# Does a focus offset change the linewidth variance of a 20 nm EUV hole array?

**Question.** I'm setting up a uniformity budget for an EUV contact hole array with a target diameter of 20 nm. My model for the hole diameter is

$$CD = CD_0 + a e + (b + c e) f^2 ,$$

where $e$ is the relative dose error and $f$ is the distance from best focus. With independent, zero-mean normal errors of standard deviations $\sigma_e$ and $\sigma_f$, I get

$$V_0 = \sigma_e^2\left(a^2 + 2ac\,\sigma_f^2 + 3c^2\sigma_f^4\right) + 2b^2\sigma_f^4 .$$

But my focus errors are centred a few nanometres away from best focus. Can I keep this formula and treat the offset as a shift of the mean diameter? And does working at the isofocal condition $b=0$ save me?

---

**Answer.** No to the first: the offset shifts the mean and also changes the variance. At $b=0$ the correction is smaller for the numbers below, but it does not vanish.

## Where the zero mean enters

Write $Q=f^2$ and group the model as

$$CD - CD_0 = bQ + e\,(a + cQ).$$

Since $e$ has zero mean and is independent of $f$, the two terms on the right are uncorrelated, and the second has zero mean. Hence

$$\mathrm{Var}(CD) = b^2\,\mathrm{Var}(Q) + \sigma_e^2\,\langle (a+cQ)^2\rangle .$$

Up to here the mean of $f$ has played no part. It enters with the moments of $Q$. For a normal $f$ centred on best focus,

$$\langle Q\rangle=\sigma_f^2,\qquad \langle Q^2\rangle=3\sigma_f^4,\qquad \mathrm{Var}(Q)=2\sigma_f^4,$$

and your $V_0$ follows.

## Dropping it

Now let $f = m + g$, with a fixed offset $m$ and a zero-mean normal $g$ of standard deviation $\sigma_f$. Everything else stays as before. Then

$$Q = m^2 + 2mg + g^2 .$$

The middle term is new: away from best focus, the diameter responds linearly to a focus error. Using $\langle g^2\rangle=\sigma_f^2$, $\langle g^4\rangle=3\sigma_f^4$ and vanishing odd moments,

$$\langle Q\rangle = \sigma_f^2 + m^2,$$

$$\langle Q^2\rangle = 3\sigma_f^4 + 6m^2\sigma_f^2 + m^4,$$

$$\mathrm{Var}(Q) = 2\sigma_f^4 + 4m^2\sigma_f^2 .$$

Insert these into the grouped variance and collect powers of $m$:

$$\mathrm{Var}(CD) = V_0 + K m^2 + c^2\sigma_e^2 m^4,$$

$$K = 4b^2\sigma_f^2 + \sigma_e^2\left(2ac + 6c^2\sigma_f^2\right).$$

The first correction is $Km^2$. Its two parts have separate origins:

- **Focus slope.** At nominal dose, $dCD/df = 2bm$ at the offset. Multiplying by $\sigma_f$ and squaring gives $4b^2m^2\sigma_f^2$.
- **Dose sensitivity.** The response to dose is $a+cf^2$, and the offset changes the mean square of that response. This part survives at $b=0$.

The mean diameter also moves, by $bm^2$ relative to the centred case. Adjusting $CD_0$ alone to restore the mean leaves the variance above unchanged.

## Size for the hole array

I use a model array with these assumed parameters:

- $a$ = 20 nm per unit relative dose, so a dose error of one percent changes the diameter by 0.200 nm at best focus
- $b$ = −0.001 nm⁻¹
- $c$ = 0.01 nm⁻¹ per unit relative dose
- $\sigma_e$ = 0.01, as a fraction of the nominal dose
- $\sigma_f$ = 15 nm
- $m$ = 10 nm

The second column sets $b=0$ and keeps the other parameters.

| Quantity | Assumed $b$ | $b=0$ |
|---|---|---|
| $V_0$ (nm²) | 0.152 | 0.0505 |
| First correction $Km^2$ (nm²) | 0.0954 | 0.00535 |
| Quartic term (nm²) | 1.00 × 10⁻⁴ | 1.00 × 10⁻⁴ |
| Full variance (nm²) | 0.247 | 0.0560 |
| Standard deviation, centred (nm) | 0.390 | 0.225 |
| Standard deviation, offset (nm) | 0.497 | 0.237 |

With the assumed $b$, the first correction is 62.8 % of $V_0$, and more than nine tenths of it comes from the focus slope. Three standard deviations grow from 5.84 % to 7.46 % of the target diameter. The mean shift from the offset is −0.100 nm, so correcting that shift alone would miss the added spread.

At $b=0$ the first correction is 10.6 % of the centred variance. The isofocal condition removes the pure focus term with or without an offset, while the dose-focus interaction keeps its dependence on $m$.

With the assumed $b$, the variance climbs well above its centred value $V_0$ as the offset grows, while at $b=0$ it rises only slightly. The curves show the full variance against $m$ for $b$ = −0.001 nm⁻¹ and for $b=0$, and the horizontal lines mark the corresponding $V_0$. Held fixed are $a$ = 20 nm and $c$ = 0.01 nm⁻¹, both per unit relative dose, $\sigma_e$ = 0.01 and $\sigma_f$ = 15 nm.

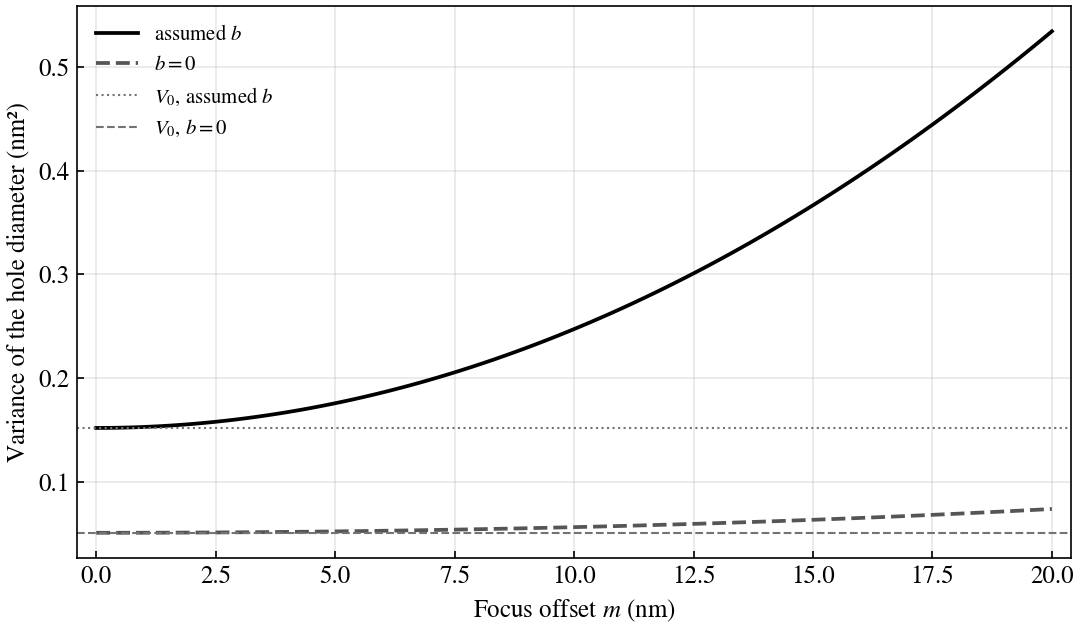

To set a centring tolerance, choose the share $r$ of $V_0$ that the first correction may reach:

$$|m| = \sqrt{\frac{rV_0}{K}}\qquad (K>0).$$

For $r=1/10$ and the assumed $b$, this model gives 3.99 nm. If your offset is larger than that, put $Km^2$ in the budget as its own line, or recentre the focus.